# Strain that frees a nitride heterointerface of polarisation charge

**Problem.** A c-plane wurtzite nitride layer L is grown coherently on a relaxed wurtzite nitride S. Their spontaneous polarisations along the c axis are $P^{sp}_L$ and $P^{sp}_S$.

- (a) Express the polarisation charge of the interface through the polarisations on its two sides.
- (b) Write the polarisation of the strained layer to first order in strain, and state which piezoelectric constants enter.
- (c) Find the strain of the layer along the c axis.
- (d) Find the in-plane strain at which the polarisation charge vanishes.
- (e) Show that the electric field in the layer and the total bound charge of the interface then vanish as well.
- (f) Apply the result to an AlInGaN barrier on a GaN well.

## Premises and conventions

1. **Axes.** The $z$ axis points from S to L and lies along the positive c axis of both crystals. All quantities depend on $z$ alone.
2. **Strain.** S is unstrained and has the in-plane lattice constant $a_S$. L has the constant $a_L$ when relaxed and takes the value $a_S$ when coherent. Its in-plane strain is therefore
$$\epsilon_{xx}=\epsilon_{yy}=\epsilon=\frac{a_S-a_L}{a_L},\qquad \epsilon_{xy}=0 .$$
Positive $\epsilon$ means tension.
3. **Stress.** The top surface of the stack carries no traction, and body forces are absent.
4. **Polarisation.** $P_z$ is the dipole moment per actual volume of the strained crystal. It is counted in both materials from a common nonpolar reference, whose polarisation is zero at every strain considered. The interface region is insulating, and $P_z$ is followed continuously through it.
5. **Charge and field.** The interface carries no free charge. The outer surfaces of the stack are compensated so that the field in S is zero. Parts (a) to (d) use the zero-field polarisation of L; part (e) admits a field in L.
6. **Order.** Elastic and piezoelectric responses are kept to first order in strain and field.

## (a) Polarisation charge of the interface

Let the composition change from S to L between $z_1$ and $z_2$. The bound charge density is $\rho=-\nabla\cdot\mathbf P$, which reduces to $-dP_z/dz$ because nothing depends on $x$ or $y$. Integration over the transition region gives the charge per area,
$$\sigma=-\int_{z_1}^{z_2}\frac{dP_z}{dz}\,dz=P_S-P_L .$$

The profile between $z_1$ and $z_2$ drops out, so an abrupt interface has the same charge as a graded one. Since S is unstrained, $P_S=P^{sp}_S$. The polarisation $P_L$ is that of the strained layer.

The area in this result is the actual area of the interface. This fixes the kind of piezoelectric constant needed in part (b).

## (b) Polarisation of the strained layer

**Terms allowed by symmetry.** The wurtzite structure has a sixfold screw axis along $z$. Its macroscopic response is therefore unchanged by a rotation through 60° about $z$. The component $P_z$ is also unchanged by this rotation, so it can contain only those linear combinations of strains that the rotation leaves alone.

- The pair $(\epsilon_{xz},\epsilon_{yz})$ turns through 60° like a vector in the plane. No nonzero linear combination of the two is left unchanged.
- The pair $(\epsilon_{xx}-\epsilon_{yy},\,2\epsilon_{xy})$ turns through 120°. Again no nonzero linear combination is left unchanged.
- The sum $\epsilon_{xx}+\epsilon_{yy}$ and the component $\epsilon_{zz}$ are unchanged.

The first-order expansion at zero field is therefore
$$P_L=P^{sp}_L+e_{31}(\epsilon_{xx}+\epsilon_{yy})+e_{33}\,\epsilon_{zz},$$
with
$$e_{31}=\frac{\partial P_z}{\partial\epsilon_{xx}},\qquad e_{33}=\frac{\partial P_z}{\partial\epsilon_{zz}},$$
both taken for L at zero strain and zero field.

**Which constants these are.** By premise 4, $P_z$ refers to the actual volume, and hence to the actual area. Derivatives of this quantity are called improper constants. Proper constants $e^{p}_{31}$ and $e^{p}_{33}$ are instead derivatives of the polarisation rescaled to the unstrained area,
$$\Pi_z=P_z(1+\epsilon_{xx})(1+\epsilon_{yy}).$$

To convert, write $\Pi_z$ to first order and divide by the area factor:
$$P_z=\frac{P^{sp}_L+e^{p}_{31}(\epsilon_{xx}+\epsilon_{yy})+e^{p}_{33}\epsilon_{zz}}{(1+\epsilon_{xx})(1+\epsilon_{yy})} .$$
Differentiation at zero strain gives
$$e_{31}=e^{p}_{31}-P^{sp}_L,\qquad e_{33}=e^{p}_{33}.$$

The term $-P^{sp}_L$ arises because stretching the plane spreads the same polarisation charge over a larger area. The symbols $e_{31}$ and $e_{33}$ below denote the improper constants. A proper $e^{p}_{31}$ has to be converted before it is inserted.

## (c) Strain along the c axis

Mechanical equilibrium requires $\partial_x\sigma_{xz}+\partial_y\sigma_{yz}+\partial_z\sigma_{zz}=0$. With no dependence on $x$ or $y$, this becomes $d\sigma_{zz}/dz=0$. The stress $\sigma_{zz}$ is thus constant through the stack, and it is zero at the free top surface. Hence $\sigma_{zz}=0$ throughout L.

Hooke's law for a hexagonal crystal at zero field gives
$$0=\sigma_{zz}=C_{13}(\epsilon_{xx}+\epsilon_{yy})+C_{33}\epsilon_{zz}=2C_{13}\epsilon+C_{33}\epsilon_{zz}.$$
Mechanical stability requires $C_{33}>0$, so division is allowed:
$$\epsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,\epsilon .$$

**Check by energy.** The elastic energy density for equal in-plane strains is
$$w=(C_{11}+C_{12})\epsilon^2+2C_{13}\,\epsilon\,\epsilon_{zz}+\tfrac12C_{33}\epsilon_{zz}^2 .$$
At fixed $\epsilon$ its derivative with respect to $\epsilon_{zz}$ is $2C_{13}\epsilon+C_{33}\epsilon_{zz}$. It vanishes at the strain just found, and the second derivative $C_{33}>0$ makes this point a minimum.

## (d) Strain of zero polarisation charge

Insert the strains into the polarisation of part (b):
$$P_L=P^{sp}_L+2e_{31}\epsilon-\frac{2e_{33}C_{13}}{C_{33}}\epsilon=P^{sp}_L+2\eta\epsilon,$$
where
$$\eta=e_{31}-e_{33}\frac{C_{13}}{C_{33}} .$$
All four constants in $\eta$ belong to L, because L is the strained material. The charge from part (a) becomes
$$\sigma(\epsilon)=P^{sp}_S-P^{sp}_L-2\eta\epsilon .$$

For $\eta\neq0$ this linear function has one zero:
$$\boxed{\;\epsilon^{*}=\frac{P^{sp}_S-P^{sp}_L}{2\left(e_{31}-e_{33}\,C_{13}/C_{33}\right)}\;}$$

**Sign.** For $\eta<0$, the matching strain is compressive when $P^{sp}_L<P^{sp}_S$ and tensile when $P^{sp}_L>P^{sp}_S$. Reversing the direction of the c axis changes the sign of both spontaneous polarisations and both piezoelectric constants. Numerator and denominator then change sign together, so $\epsilon^*$ is the same for both growth polarities.

**Meaning of linear order.** Suppose the next term of the layer polarisation is $B\epsilon^2$, and write $\Delta=P^{sp}_S-P^{sp}_L$. The condition of zero charge is then
$$2\eta\epsilon+B\epsilon^2=\Delta .$$
The solution that tends to zero with $\Delta$ is
$$\epsilon=\frac{\Delta}{\eta\left(1+\sqrt{1+B\Delta/\eta^2}\right)}=\frac{\Delta}{2\eta}-\frac{B\Delta^2}{8\eta^3}+\dots$$
Its first term is $\epsilon^*$. The second-order response therefore enters the matching strain at second order in the difference of the spontaneous polarisations.

## (e) Field in the layer and total bound charge

Now let L carry a field $E_L$ along $z$. The field adds a converse piezoelectric term to the stress and a dielectric term to the displacement. With $\kappa_L>0$ the permittivity of L at fixed strain, including the vacuum part $\varepsilon_0$, the two equations are
$$0=2C_{13}\epsilon+C_{33}\epsilon_{zz}-e_{33}E_L,$$
$$D_L=\kappa_LE_L+P^{sp}_L+2e_{31}\epsilon+e_{33}\epsilon_{zz}.$$

In S both the field and the strain are zero, so $D_S=P^{sp}_S$. Without free charge at the interface, $D_L=D_S$. The first equation gives
$$\epsilon_{zz}=-\frac{2C_{13}}{C_{33}}\epsilon+\frac{e_{33}}{C_{33}}E_L .$$
Substitution into $D_L=P^{sp}_S$ gives
$$\left(\kappa_L+\frac{e_{33}^2}{C_{33}}\right)E_L=P^{sp}_S-P^{sp}_L-2\eta\epsilon=\sigma(\epsilon).$$

The bracket is positive, so $E_L=0$ exactly when $\sigma=0$, that is, at $\epsilon=\epsilon^*$. The zero-field strain of part (c) is then recovered, and the calculation is consistent.

The total bound charge $\sigma_b$ includes the dielectric response. Gauss's law for an interface without free charge gives $\sigma_b=\varepsilon_0(E_L-E_S)$. Since $E_S=0$,
$$\sigma_b=\frac{\varepsilon_0\,\sigma(\epsilon)}{\kappa_L+e_{33}^2/C_{33}} .$$
It vanishes at the same strain $\epsilon^*$.

For a well S between two barriers L, the second interface has L below and S above. Its polarisation charge is $P_L-P_S$, which vanishes under the same condition. Both interfaces of the well are therefore matched together.

## (f) AlInGaN barrier matched to a GaN well

**Model.** The well is relaxed GaN and plays the part of S. The barrier is a model alloy Al$_x$In$_y$Ga$_{1-x-y}$N with the given aluminium fraction $x$ = 0.30. The indium fraction $y$ is to be found. In the model, the coherent strain and the difference of the spontaneous polarisations are linear in composition:
$$\epsilon=s_Ax-s_Iy,\qquad P^{sp}_L-P^{sp}_S=p_Ax-p_Iy .$$
The elastic and piezoelectric constants of the barrier are taken as independent of composition. The model gives the barrier the value of $C_{33}$ compiled for GaN. The other parameters are assumed.

| Quantity | Value | Origin |
|---|---|---|
| $s_A$ | 0.024 | assumed |
| $s_I$ | 0.11 | assumed |
| $p_A$ | 0.04 C/m² | assumed |
| $p_I$ | 0.29 C/m² | assumed |
| $P^{sp}_S$ | 1.31 C/m² | assumed |
| $e_{31}$ (improper) | −1.9 C/m² | assumed |
| $e_{33}$ | 1.1 C/m² | assumed |
| $C_{13}$ | 110 GPa | assumed |
| $C_{33}$ | 398 GPa | GaN, Oses 2018 |

**Effective constant.** The tabulated values give $\eta$ = −2.20 C/m².

**Composition.** Zero polarisation charge requires $P^{sp}_L-P^{sp}_S+2\eta\epsilon=0$. With the linear composition laws this reads
$$p_Ax-p_Iy+2\eta(s_Ax-s_Iy)=0,$$
and therefore
$$y^*=x\,\frac{p_A+2\eta s_A}{p_I+2\eta s_I} .$$
The numerator factor is −0.0658 C/m² and the denominator is −0.195 C/m². The indium fraction is $y^*$ = 0.101, which leaves a gallium fraction of 0.599.

**Strain.** At this composition the spontaneous polarisations differ by $P^{sp}_L-P^{sp}_S$ = −0.0174 C/m². The boxed result gives
$$\epsilon^*=\frac{-(P^{sp}_L-P^{sp}_S)}{2\eta},$$
which is −0.394 %. The composition law $s_Ax-s_Iy^*$ gives the same value, as it must. The barrier is under in-plane compression, and its strain along the c axis is 0.218 %.

**Check of the charge balance.** The piezoelectric contribution $2\eta\epsilon^*$ is 0.0174 C/m². It cancels the difference of the spontaneous polarisations.

**Check of the convention.** The spontaneous polarisation of the barrier is 1.29 C/m². The proper constant that belongs to the assumed $e_{31}$ is $e^{p}_{31}=e_{31}+P^{sp}_L$ = −0.607 C/m². Inserting this proper constant in place of $e_{31}$ would give −0.953 % for the strain at the same composition, and the charge would not cancel.

**Comparison with lattice matching.** An unstrained barrier with the same aluminium fraction has $\epsilon=0$, hence $y=s_Ax/s_I$ = 0.0655. Its polarisation charge is
$$\sigma=P^{sp}_S-P^{sp}_L=p_Iy-p_Ax,$$
which is 0.00698 C/m², or 4.36 × 10¹² elementary charges per cm². In this model the lattice-matched barrier is therefore not matched in polarisation. The barrier without polarisation charge contains more indium, with $y^*$ = 0.101, and is held at a compressive strain of magnitude 0.394 %.

The comparison with lattice matching is plotted as the polarisation charge $\sigma$ against the indium fraction $y$, with its spontaneous part $P^{sp}_S-P^{sp}_L$ and its piezoelectric part $-2\eta\epsilon$, for the fixed aluminium fraction $x$ = 0.30 and the tabulated constants. At the lattice-matched composition the piezoelectric part is zero and the spontaneous part remains as the whole charge. At $y^*$ the two parts are equal and opposite, and $\sigma$ passes through zero.

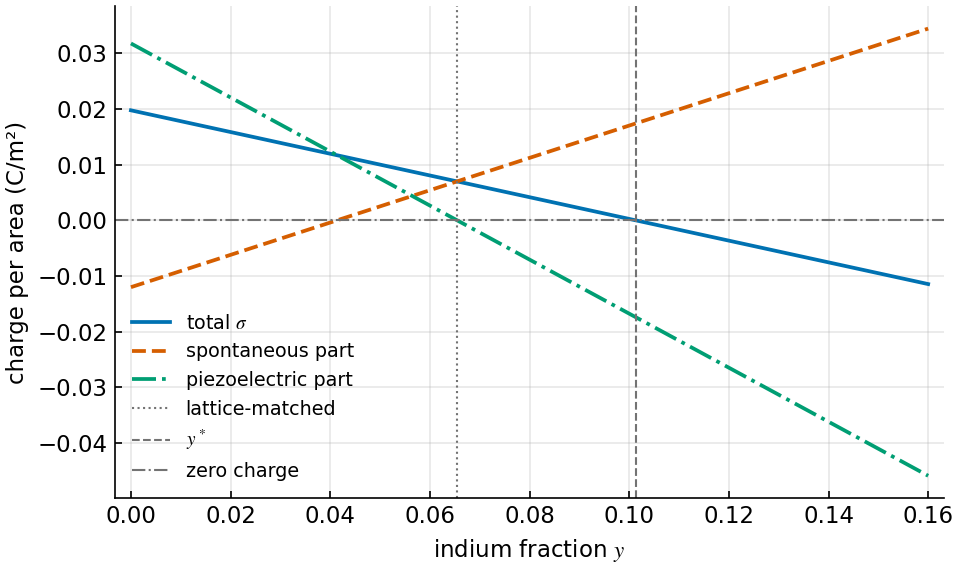

